# Lift against drag on a sphere touching a wall: limits and scaling

## 1. Premises and result

An incompressible Newtonian liquid of density $\rho$, viscosity $\mu$ and kinematic viscosity $\nu=\mu/\rho$ fills the space $z>0$ above a plane wall. Far from the sphere the flow is the steady shear $\mathbf u=Gz\,\mathbf e_x$, with $G>0$ unless stated otherwise. A rigid sphere of radius $R$ touches the wall and neither translates nor rotates. The liquid does not slip on either surface.

The drag $F_D$ is counted along $+x$ and the lift $F_L$ along $+z$, with buoyancy kept separate. The torque $M$ about the centre is positive in the sense that would roll the sphere downstream.

For a shear Reynolds number $\mathrm{Re}=GR^2/\nu\ll1$, O'Neill's Stokes-flow solution gives the drag and torque, and the first-order inertial calculation of Leighton and Acrivos gives the lift:

$$F_D=C_D\,\mu GR^2,\qquad M=C_M\,\mu GR^3,\qquad F_L=C_L\,\rho G^2R^4. \tag{1}$$

Their coefficients are taken as given: $C_D=6\pi\lambda_F$ and $C_M=4\pi\lambda_M$, with wall factors $\lambda_F$ = 1.7009 and $\lambda_M$ = 0.944, and $C_L$ = 9.22. Hence $C_D$ = 32.06 and $C_M$ = 11.86. Division gives

$$\frac{F_L}{F_D}=K\,\frac{GR^2}{\nu},\qquad K=\frac{C_L}{C_D}, \tag{2}$$

with $K$ = 0.288.

## 2. Why one dimensionless group suffices

The hydrodynamic force on a fixed sphere depends on $\mu$, $G$, $R$ and $\rho$. The first three are dimensionally independent. They form one force, $\mu GR^2$, and one density, $\mu/(GR^2)$. By the Buckingham theorem each force component is therefore $\mu GR^2$ times a function of $\rho GR^2/\mu=\mathrm{Re}$. Equivalently $\mathrm{Re}=(R/\ell)^2$, where $\ell=(\nu/G)^{1/2}$ is the distance over which momentum diffuses in the time $1/G$.

The liquid has a force scale of its own, $F_0=\mu^2/\rho$. In this unit Eq. (1) reads $F_D=C_DF_0\,\mathrm{Re}$ and $F_L=C_LF_0\,\mathrm{Re}^2$. Eliminating $\mathrm{Re}$ gives

$$\frac{F_L}{F_D}=\frac{K}{C_D}\,\frac{F_D}{F_0}. \tag{3}$$

The exponents of radius and viscosity thus depend on what is held fixed.

| Held fixed | $F_L/F_D$ | Power of $R$ | Power of $\mu$ |
|---|---|---|---|
| Shear rate $G$ | $K\rho GR^2/\mu$ | 2 | −1 |
| Wall stress $\tau=\mu G$ | $K\rho\tau R^2/\mu^2$ | 2 | −2 |
| Drag $F_D$ | $K\rho F_D/(C_D\mu^2)$ | 0 | −2 |

## 3. Why the lift starts one order later than the drag

With lengths in units of $R$, velocities in $GR$ and pressure in $\mu G$, the steady Navier–Stokes equation is

$$\mathrm{Re}\,(\mathbf u\cdot\nabla)\mathbf u=-\nabla p+\nabla^2\mathbf u .$$

Take its solution to be unique and the forces to be expandable through first order in $\mathrm{Re}$. Each force component then begins as $\alpha\,\mu GR^2+\beta\,\rho G^2R^4$, with pure numbers $\alpha$ and $\beta$ that are the same for both signs of $G$.

The reflection $x\to-x$ leaves the sphere and the wall unchanged and turns $G$ into $-G$. It reverses the drag and the torque and preserves the lift. The lift is therefore even in $G$, so its $\alpha$ vanishes: Stokes flow exerts no lift on this sphere. The drag is odd in $G$, so its $\beta$ vanishes, and the same holds for the torque. Drag and torque thus have no correction of relative order $\mathrm{Re}$, and reversing the flow leaves the lift directed away from the wall.

## 4. Small and large Reynolds numbers

The ratio (2) vanishes as $G\to0$, $R\to0$, $\rho\to0$ or $\mu\to\infty$, with the other three held fixed. Setting it equal to one gives $\mathrm{Re}=1/K$ = 3.48, which violates the premise $\mathrm{Re}\ll1$. Equation (2) therefore locates no point at which lift equals drag.

For $\mathrm{Re}\to\infty$, adopt the separate premise that both forces approach nonzero limits independent of $\mu$. The one force that can be formed from $\rho$, $G$ and $R$ is $\rho G^2R^4$. Under that premise both forces scale alike, and their ratio tends to a constant which dimensional analysis leaves open.

A boundary inside the small-$\mathrm{Re}$ range follows from prescribing a small ratio $\delta$. It is reached at $\mathrm{Re}=\delta/K$, that is, at

$$R_\delta=\left(\frac{\delta\nu}{KG}\right)^{1/2}\ \text{for fixed }G,\qquad G_\delta=\frac{\delta\nu}{KR^2}\ \text{for fixed }R. \tag{4}$$

## 5. A model system

Consider a model oxide sphere of radius 100 nm in a model alcohol, with an assumed viscosity of 0.002 Pa s and an assumed density of 800 kg/m³. All numerical results below belong to this model. The liquid has $\nu$ = 2.50 × 10⁻⁶ m²/s and $F_0$ = 5.00 × 10⁻⁹ N.

At a given shear rate of 1.0 × 10⁵ s⁻¹:

| Quantity | Value |
|---|---|
| Wall stress $\tau$ | 200 Pa |
| Length $\ell$ | 5000 nm |
| $\mathrm{Re}$ | 4.00 × 10⁻⁴ |
| Drag $F_D$ | 6.41 × 10⁻¹¹ N |
| Lift $F_L$ | 7.38 × 10⁻¹⁵ N |
| $F_L/F_D$ | 1.15 × 10⁻⁴ |

For $\delta$ = 0.01, Eq. (4) corresponds to $\mathrm{Re}$ = 0.0348. The ratio reaches this level at a radius of 932 nm for the given shear rate, or at 8.69 × 10⁶ s⁻¹ for the given radius.

## 6. Oscillating shear: a crossover of the mean forces

Let $G(t)=\bar G+G_1\cos\omega t$, with $\bar G$ and $G_1$ positive. Assume quasi-steady flow, meaning that $\omega R^2/\nu\ll1$ and that Eq. (1) is applied at each instant. The averages of $G$ and $G^2$ over a period are $\bar G$ and $\bar G^2+G_1^2/2$. With $s=\bar G/G_1$ and $b=KG_1R^2/\nu$,

$$\frac{\langle F_L\rangle}{\langle F_D\rangle}=b\left(s+\frac{1}{2s}\right).$$

For large $s$ this is the steady ratio $bs$ times $1+1/(2s^2)$. For small $s$ it is $b/(2s)$ times $1+2s^2$. The two branches cross over at $s=1/\sqrt2$, where the ratio has its minimum $\sqrt2\,b$.

The mean forces are equal at the smaller root of $bs^2-s+b/2=0$,

$$s_c=\frac{b}{1+\sqrt{1-2b^2}}=\frac b2+\frac{b^3}{4}+\dots$$

For $G_1R^2/\nu\ll1$, this crossover lies within the small-$\mathrm{Re}$ range, because the oscillating part of the drag averages to zero while that of the lift does not. For the model sphere with $G_1$ = 1.0 × 10⁵ s⁻¹, the mean lift exceeds the mean drag when $\bar G$ is below 5.75 s⁻¹.

## 7. The force that holds the sphere to the wall

Lift and drag are perpendicular, so detachment along $z$ is decided by comparing the lift with the holding force. Take a pairwise additive, unretarded van der Waals attraction with Hamaker constant $A$. At a distance $z$ from the wall, unit volume of the sphere has the energy $-A/(6\pi z^3)$ and is attracted with the force $A/(2\pi z^4)$.

Let the lowest point lie at a cutoff distance $z_0$, which enters the adhesion but is ignored in the flow. A slice at height $\zeta$ above that point has the area $\pi\zeta(2R-\zeta)$, so

$$F_A=\frac A2\int_0^{2R}\frac{\zeta(2R-\zeta)}{(\zeta+z_0)^4}\,d\zeta=\frac{\kappa R}{(1+z_0/2R)^2},\qquad \kappa=\frac{A}{6z_0^2}. \tag{5}$$

For $R\gg z_0$ this is $\kappa R\,(1-z_0/R+\dots)$. For $R\ll z_0$ it is $(2AR^3/3z_0^4)(1-4R/z_0+\dots)$. The leading terms cross at $2R=z_0$, and the premise of a touching sphere selects the first branch.

With assumed values $A$ = 3.0 × 10⁻²⁰ J and $z_0$ = 0.4 nm, the adhesion is $F_A$ = 3.11 × 10⁻⁹ N. At the given shear rate $F_L/F_A$ = 2.37 × 10⁻⁶.

On a horizontal wall a sphere of density $\rho_p$ also has the submerged weight $W=\tfrac43\pi(\rho_p-\rho)gR^3$. Then $W/(\kappa R)=(R/R_g)^2$, with $R_g^2=3\kappa/[4\pi(\rho_p-\rho)g]$. An assumed $\rho_p$ = 4000 kg/m³ and $g$ = 9.81 m/s² give $R_g$ = 4.87 × 10⁻⁴ m. The lift on the model sphere is 56.1 times its weight, yet it is smaller than the adhesion. Since $W/F_A$ = 4.22 × 10⁻⁸, the weight is omitted from the balances below.

## 8. How lift shifts the threshold of motion

Assume that Eq. (1) holds until motion begins. The contact carries the normal load $F_A-F_L$. With a Coulomb friction coefficient $f$, sliding begins at $F_D=f(F_A-F_L)$.

Rolling begins when the moment vanishes about a pivot on the wall, a distance $a\ll R$ downstream of the contact point:

$$M+RF_D=a\,(F_A-F_L).$$

Because $M=(C_M/C_D)RF_D$, this is the sliding condition with $f$ replaced by $f_r=(a/R)\,C_D/(C_D+C_M)$. Let $q$ denote $f$ or $f_r$; the smaller of the two decides which motion comes first. With the adhesion number $\Lambda=F_A/F_0$, the threshold $\mathrm{Re}_*=G_*R^2/\nu$ obeys

$$C_D\,\mathrm{Re}_*+qC_L\,\mathrm{Re}_*^2=q\Lambda .$$

Drag acting alone would give $\mathrm{Re}_0=q\Lambda/C_D$, and lift acting alone would give $\mathrm{Re}_L=(\Lambda/C_L)^{1/2}$. Put $y=\mathrm{Re}_*/\mathrm{Re}_0$. The balance becomes $y+\varepsilon y^2=1$, whose positive root is

$$y=\frac{2}{1+\sqrt{1+4\varepsilon}},\qquad \varepsilon=\left(\frac{\mathrm{Re}_0}{\mathrm{Re}_L}\right)^2=\frac{q^2C_L\Lambda}{C_D^2}. \tag{6}$$

Expanding at the two ends gives

$$\mathrm{Re}_*=\mathrm{Re}_0\,(1-\varepsilon+2\varepsilon^2-\dots),\qquad \varepsilon\ll1, \tag{7}$$

$$\mathrm{Re}_*=\mathrm{Re}_L\left(1-\frac{1}{2\sqrt\varepsilon}+\frac{1}{8\varepsilon}-\dots\right),\qquad \varepsilon\gg1. \tag{8}$$

The leading terms cross at $\varepsilon=1$, where $y=(\sqrt5-1)/2$. The definitions imply $\varepsilon y=qK\,\mathrm{Re}_*$, so at the crossover $q\,\mathrm{Re}_*$ = 2.15. For $q\le1$, every threshold with $\mathrm{Re}_*\ll1$ therefore lies on the drag-dominated branch (7).

Since $\sqrt\varepsilon=qK\,\mathrm{Re}_L$, the lift-dominated branch (8) is compatible with small $\mathrm{Re}$ when $\Lambda\ll C_L$ and $q\gg1/(K\,\mathrm{Re}_L)$. These conditions describe a weakly adhering sphere anchored against both sliding and rolling.

The model has $\Lambda$ = 0.623. Assume $f$ = 0.3 and $a$ = 5 nm. The fraction by which lift lowers each threshold is $1-y=\varepsilon y^2$, which equals $F_L/F_A$ at that threshold.

| At threshold | Sliding (rolling prevented) | Rolling |
|---|---|---|
| $q$ | 0.3 | 0.0365 |
| $\varepsilon$ | 5.03 × 10⁻⁴ | 7.44 × 10⁻⁶ |
| $\mathrm{Re}_*$ | 0.00582 | 7.09 × 10⁻⁴ |
| $G_*$ in s⁻¹ | 1.46 × 10⁶ | 1.77 × 10⁵ |
| $F_L/F_D$ | 0.00167 | 2.04 × 10⁻⁴ |
| $1-y$ | 5.02 × 10⁻⁴ | 7.44 × 10⁻⁶ |

The model sphere stays at rest at the given shear rate. As $G$ rises it rolls before it would slide, and both thresholds lie below $G_\delta$.

## 9. Size, viscosity and a bound on the lift

Hold $q$ fixed and define

$$G_0=\frac{q\kappa}{C_D\mu R},\qquad G_L=\left(\frac{F_A}{C_L\rho R^4}\right)^{1/2},\qquad R_\times=\frac{C_D^2\mu^2}{q^2C_L\rho\kappa}.$$

For $R\gg z_0$, Eq. (6) gives $\varepsilon\simeq R/R_\times$. Equations (5) and (7) then combine to

$$G_*\simeq G_0\left(1-\frac{z_0}{R}-\frac{R}{R_\times}\right),\qquad z_0\ll R\ll R_\times,\quad \mathrm{Re}_*\ll1 .$$

Here $\mathrm{Re}_*\simeq R/(qKR_\times)$, so the last condition means $R\ll qKR_\times$. The threshold falls as $1/R$, and its two corrections are equal at $R=(z_0R_\times)^{1/2}$. For sliding in the model, $R_\times$ = 1.98 × 10⁻⁴ m and the corrections are equal at 282 nm. At 100 nm the lift therefore shifts the threshold less than the cutoff term does. On branch (8), with its conditions, $G_*\simeq G_L[1-\tfrac12(R_\times/R)^{1/2}]$, and the leading term falls as $R^{-3/2}$.

Viscosity enters through $\varepsilon=(\mu_\times/\mu)^2$, where $\mu_\times=q(C_L\rho F_A)^{1/2}/C_D$ is 4.48 × 10⁻⁵ Pa s for sliding in the model. For $\mu\gg\mu_\times$ and $\mathrm{Re}_*\ll1$ the threshold stress is $\mu G_*\simeq(qF_A/C_DR^2)(1-\mu_\times^2/\mu^2)$, independent of viscosity at leading order. For $\mu\ll\mu_\times$, on branch (8), it is the threshold shear rate that becomes independent of viscosity: $G_*\simeq G_L(1-\mu/2\mu_\times)$.

A small radius does not by itself bound the ratio (2), which also grows with $G$. The requirement that the sphere still be at rest supplies the bound. It implies $F_D\le fF_A<f\kappa R$, and Eq. (3) turns this into

$$\frac{F_L}{F_D}<\frac{K}{C_D}\,\frac{f\rho\kappa R}{\mu^2},\qquad \frac{F_L}{F_A}\le f\,\frac{F_L}{F_D}.$$

Every model sphere with $z_0\ll R\le$ 1000 nm that is still at rest in steady shear thus has $\mathrm{Re}$ below 0.0585, a lift-to-drag ratio below 0.0168, and a lift below 0.00505 of its adhesion. It rolls or slides before the lift can detach it.

The curve of $F_L/F_D$ against $R$ at the rolling threshold is almost flat, near 2.0 × 10⁻⁴, because at fixed $a$ = 5 nm the factor $f_r\propto1/R$ offsets the growth of the adhesion. With rolling prevented and $f$ = 0.3, the ratio at the sliding threshold rises nearly in proportion to $R$ and reaches about 0.017 at 1000 nm. At the fixed shear rate of 1.0 × 10⁵ s⁻¹ the ratio (2) rises as $R^2$, but it describes a sphere at rest only below the applicable threshold curve, which for a model sphere free to roll means radii up to about 130 nm.

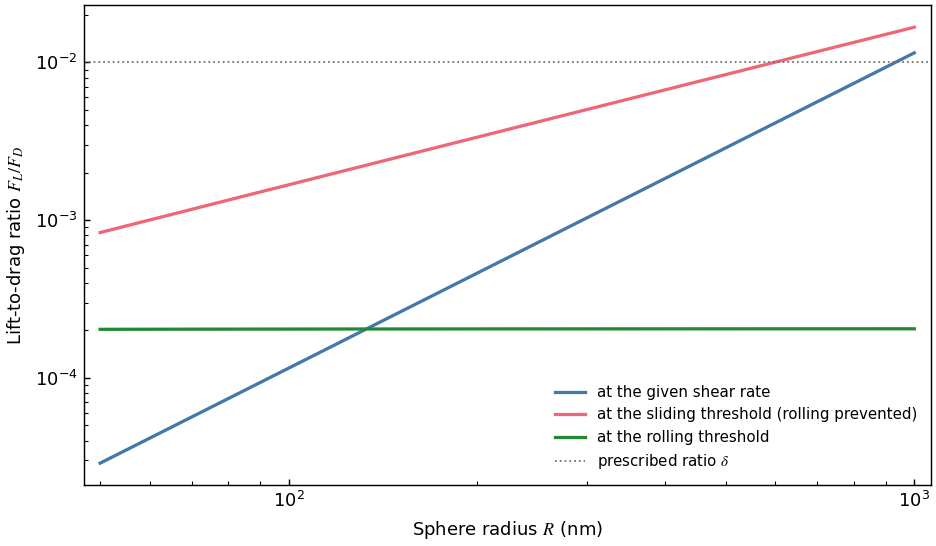

